# Domain-wall lag and the reported $d_{33}$

In a model soft lead zirconate titanate ceramic, a non-180° wall separates domains A and B. It is pushed at the frequencies of a quasi-static $d_{33}$ meter (110 Hz), a capacitance measurement (1 kHz) and a bar resonance (99 kHz). Its scaled displacement $x$ obeys $\tau\,dx/dt=F-x$, with push $F$ and relaxation time $\tau$.

**Problem.** Find $\tau$ from the 1 kHz cycle. Then find the $d_{33}$ reported by a resonance method that takes its permittivity at 1 kHz. The lattice has $d_{33}=300$ pC/N and relative permittivity 1300; the wall's static additions are 103 pC/N and 400.

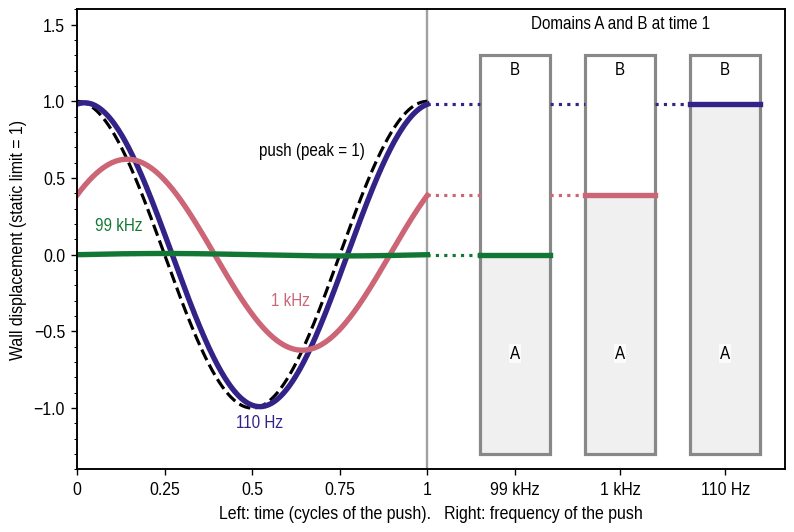

**1. Follow the wall.** At time 0 the push peaks, but the salmon wall is still advancing. It stops only when $F=x$, so its turning point lies exactly on the dashed curve. Beyond that crossing the restoring force wins, and the wall retreats while the push still points forward.

**2. Extract $\tau$.** At time 0.25 the push is zero, and the wall's height is its out-of-phase part. At time 1 the push is at its peak, and the height is the in-phase part. For one relaxation time their ratio is

$$\omega\tau=\frac{x(0.25)}{x(1)}.$$

The two salmon heights give about 1.25, hence $\tau=1.25/(2\pi\times1000\ \text{Hz})\approx0.20$ ms. In a real ceramic with many relaxation times, this would be only an effective value at 1 kHz.

**3. Calculate $d_{33}$.** The green wall barely moves, so the resonance supplies the lattice coupling and compliance. The permittivity, however, includes the wall shift in the middle column:

$$d_{\rm rep}\approx300\sqrt{1+\frac{400\,x(1)}{1300}}\approx317\ \text{pC/N}.$$

The meter samples the blue wall and reads $300+103\,x(1)\approx400$ pC/N.

**Result.** Resonance reports roughly 80 pC/N less than the meter. Yet its value still exceeds the lattice's by 17 pC/N: a wall frozen at resonance has entered through the capacitance.